## Appendix A. Electron viscosity in a metal acoustic layer: a wrong derivation and its repair

The attempt in Section A.2 is **wrong**. It omits the screening field and lets collisions restore the undisturbed Fermi sphere. The latter step introduces a spurious bulk viscosity, and the attempt overestimates the electronic loss of a longitudinal wave by a factor of 9/4. The model of Section A.1 is common to the attempt and to the mended derivation.

### A.1 Model and conventions

A degenerate free-electron gas of density $n$, mass $m$, charge $-e$ and Fermi velocity $v_F$ fills a lattice of mass density $\rho$ and compensating positive charge. The density of states per volume at the Fermi level is $N=3n/(mv_F^2)$. Scatterers move with the lattice and relax the electrons in a single time $\tau$, giving a mean free path $l=v_F\tau$. The metal is unbounded and at uniform temperature.

A weakly damped longitudinal wave varies as $e^{i(qx-\omega t)}$. It has lattice velocity $u$, strain $S$ with $\dot S=\partial_xu$, speed $v=\omega/q$ and modulus $C=\rho v^2$. We assume $ql\ll1$, $\omega\tau\ll1$ and $v\ll v_F$.

Let $\phi(x,\mu,t)$ be the outward displacement in energy of the Fermi surface, seen from the moving lattice. Here $\mu$ is the cosine of the angle between the electron velocity and $x$, and $\langle\cdots\rangle=\frac12\int_{-1}^{1}\cdots\,d\mu$. The electron density changes by $\delta n_e=N\langle\phi\rangle$.

In this frame and in an electric field $E$, an electron at the Fermi surface gains energy at the rate $-v_F\mu\,(eE+m\,\partial_tu+mv_F\mu\dot S)$. The linearised Boltzmann equation is therefore

$$\partial_t\phi+v_F\mu\,\partial_x\phi+mv_F^2\mu^2\dot S+v_F\mu\,(eE+m\,\partial_tu)=-\frac{\phi-\phi_{\rm eq}}{\tau},\tag{A1}$$

where $\phi_{\rm eq}$ describes the sphere toward which collisions drive the gas. The excess free energy per volume is $\frac12N\langle(\phi-\phi_{\rm eq})^2\rangle$, with real fields understood in quadratic expressions. Collisions dissipate it at the rate

$$P=\frac{N}{\tau}\left\langle(\phi-\phi_{\rm eq})^2\right\rangle.\tag{A2}$$

We define $1/Q$ as the mean dissipated power divided by $\omega$ times the stored energy. At strain amplitude $S_0$ the stored energy per volume is $CS_0^2/2$, and the mean of $\dot S^2$ is $\omega^2S_0^2/2$. A dissipation $P=K\dot S^2$ thus gives

$$\frac1Q=\frac{K\omega}{\rho v^2}.\tag{A3}$$

### A.2 The wrong attempt

Treat the electrons as independent of the ionic charge, so that no field arises, and let collisions restore the undisturbed Fermi sphere:

$$E=0,\qquad\phi_{\rm eq}=0.\qquad\text{(wrong)}\tag{W1}$$

The two derivatives of $\phi$ in (A1) are then smaller than $\phi/\tau$ by factors $\omega\tau$ and $ql$. The inertial term is smaller than the strain term by $v/v_F$. Dropping all three leaves

$$\phi=-\tau mv_F^2\mu^2\dot S.\qquad\text{(wrong)}\tag{W2}$$

With $\langle\mu^4\rangle=1/5$, Eqs. (A2) and (A3) give

$$K_{\rm w}=\frac35nmv_F^2\tau,\qquad\frac1{Q_{\rm w}}=\frac{3nmv_F^2\tau\omega}{5\rho v^2}.\qquad\text{(wrong)}\tag{W3}$$

### A.3 The symptom

Apply the same reasoning to a uniform dilation at volume strain rate $\dot\Delta$. Each axis contributes $\dot\Delta/3$, and the three squared direction cosines sum to one. Equation (W2) becomes $\phi=-\tau mv_F^2\dot\Delta/3$, and (A2) gives

$$P=\zeta_{\rm w}\dot\Delta^2,\qquad\zeta_{\rm w}=\frac13nmv_F^2\tau.$$

The attempt thus predicts a bulk viscosity. Yet uniform dilation turns a Fermi sphere into another Fermi sphere, which is the equilibrium state at the new density. Collisions have nothing to relax, so this loss must vanish.

The charge reveals the same fault. Equation (W2) gives $\delta n_e=-n\tau\dot S$, while the ionic charge density changes by $-enS$. The electronic response has the fraction $\omega\tau$ of the amplitude needed to compensate it. To leading order, Gauss's law then gives a field of amplitude $enS_0/(\varepsilon_0q)$, whose energy relative to the elastic energy is

$$\mathcal R=\frac{e^2n^2}{\varepsilon_0q^2C}.$$

For the model electrode of Section A.6, $\mathcal R$ = 3.3 × 10⁶. The solution contradicts its own premise $E=0$.

### A.4 The faulty line

The fault is (W1). Collisions conserve the number of electrons at each point, so the right side of (A1) must average to zero, which requires $\phi_{\rm eq}=\langle\phi\rangle$. The screening field ties this local density to that of the ions. In the split

$$\mu^2=\frac13+\left(\mu^2-\frac13\right),$$

the first part changes the radius of the Fermi sphere and the second changes its shape. Line (W1) counts both as departures from equilibrium.

### A.5 The mended derivation

Keep $E$, set $\phi_{\rm eq}=\langle\phi\rangle$, and expand in Legendre polynomials, $\phi=\sum_k\phi_kP_k(\mu)$, so that $\phi_0=\langle\phi\rangle$. The first three projections of (A1) are

$$\partial_t\phi_0+\frac{v_F}{3}\partial_x\phi_1+\frac13mv_F^2\dot S=0,\tag{A4}$$

$$\partial_t\phi_1+v_F\,\partial_x\!\left(\phi_0+\frac25\phi_2\right)+v_F\,(eE+m\,\partial_tu)=-\frac{\phi_1}{\tau},\tag{A5}$$

$$\partial_t\phi_2+v_F\,\partial_x\!\left(\frac23\phi_1+\frac37\phi_3\right)+\frac23mv_F^2\dot S=-\frac{\phi_2}{\tau}.\tag{A6}$$

The total current density of electrons and ions is $J=-eNv_F\phi_1/3$. Neutrality and charge conservation require $J=0$ in a longitudinal wave, so $\phi_1=0$. Equation (A4) then gives

$$\phi_0=-\frac13mv_F^2S,\qquad\delta n_e=-nS.$$

The electrons follow the ions, and the isotropic displacement drops out of (A2).

Equation (A5) fixes the field that maintains this state: $eE=-\partial_x\phi_0$ to leading order in $\omega\tau$ and $v/v_F$. By Gauss's law this field needs a fractional charge imbalance $(q/k_s)^2$, where $k_s^2=e^2N/\varepsilon_0$. The current $-\varepsilon_0\partial_tE$ that builds up this charge makes $\phi_1/\tau$ a fraction $\omega\varepsilon_0/\sigma$ of the field term, where $\sigma=ne^2\tau/m$. Neutrality is therefore consistent for $q\ll k_s$ and $\omega\varepsilon_0\ll\sigma$.

To leading order in $ql$ and $\omega\tau$, Eq. (A6) gives $\phi_2=-\frac23\tau mv_F^2\dot S$, that is,

$$\phi-\phi_{\rm eq}=-\tau mv_F^2\left(\mu^2-\frac13\right)\dot S.$$

Since $\langle(\mu^2-\frac13)^2\rangle=4/45$, Eqs. (A2) and (A3) yield

$$K=\frac4{15}nmv_F^2\tau,\qquad\boxed{\frac1Q=\frac{4nmv_F^2\tau\omega}{15\rho v^2}}\tag{A7}$$

A uniform dilation has no $P_2$ component and now causes no loss. The excess in the attempt is the spurious bulk viscosity, $K_{\rm w}-K=\zeta_{\rm w}$.

The stress confirms (A7). The electronic momentum flux changes by $Nmv_F^2\langle\mu^2\phi\rangle=n(\phi_0+\frac25\phi_2)$, so the viscous stress is $-\frac25n\phi_2=K\dot S$.

For $\omega\tau\to0$, the next projection of (A1) gives $\phi_3=-\frac35l\,\partial_x\phi_2$ to leading order. Inserting this in (A6) divides $\phi_2$, and with it the viscous stress and the loss, by $1+\frac9{35}(ql)^2$.

### A.6 Size of the error for a gold electrode at 2 GHz

We take the compiled room-temperature elastic constants of gold listed by Blaschke: $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa. For propagation along [111], the modulus $C=(C_{11}+2C_{12}+4C_{44})/3$ is 228.8 GPa.

The other parameters are assumed: $n$ = 6.0 × 10²⁸ m⁻³, $\tau$ = 30 fs and $\rho$ = 20000 kg/m³, with the free-electron mass. The results thus belong to a model electrode with the stiffness of gold, treated as bulk metal.

From $v_F=\hbar(3\pi^2n)^{1/3}/m$ we obtain $v_F$ = 1.40 × 10⁶ m/s and $l$ = 42.1 nm, while $v$ = 3380 m/s. The small parameters are $ql$ = 0.156, $\omega\tau$ = 3.8 × 10⁻⁴, $(q/k_s)^2$ = 4.7 × 10⁻⁸ and $\omega\varepsilon_0/\sigma$ = 2.2 × 10⁻⁹. The leading correction in $ql$, left out of the table, lowers the loss by 0.63 %.

Because $P$ depends on the local strain rate, an electrode holding a fraction $p$ of a resonator's strain energy contributes $p/Q$ to the resonator's loss. We assume $p$ = 0.2.

| Quantity | Wrong, Eq. (W3) | Mended, Eq. (A7) |
|---|---|---|
| Viscous coefficient (Pa s) | 0.00193 | 8.60 × 10⁻⁴ |
| Loss $1/Q$ of the metal | 1.06 × 10⁻⁴ | 4.72 × 10⁻⁵ |
| $Q$ of the metal | 9410 | 2.12 × 10⁴ |
| Resonator limit $Q/p$ | 4.71 × 10⁴ | 1.06 × 10⁵ |

The attempt overstates the loss by 125 % and puts the quality factor at 4/9 of its correct value. This ratio is independent of the assumed parameters, so checking how the loss scales with frequency or purity would not expose the slip.

At fixed $n$, $C$ and $\omega$, Eq. (A7) is proportional to $\tau$. A purer metal, with longer $\tau$, is therefore lossier as long as $ql\ll1$ and $\omega\tau\ll1$. In the model electrode the first condition is the stricter one, and it requires $\tau$ well below $v/(v_F\omega)$ = 192 fs.

How does the error of the attempt compare with the neglected correction in $ql$ as the metal becomes purer? The figure shows $1/Q$ against $\tau$ at 2 GHz, with $n$, $\rho$ and $C$ of the model electrode held fixed: Eqs. (W3) and (A7) are parallel lines, a factor of 9/4 apart at every $\tau$. Dividing (A7) by $1+\frac9{35}(ql)^2$ lowers the loss by only 0.63 % at $\tau$ = 30 fs, and the corrected curve bends clearly away only as $ql$ approaches 1, where the expansion itself ceases to be reliable.

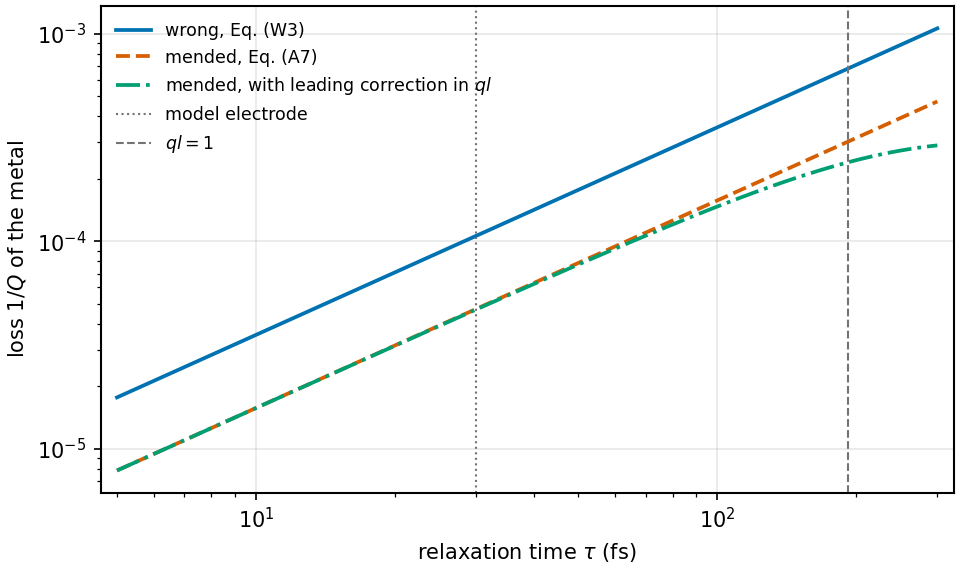

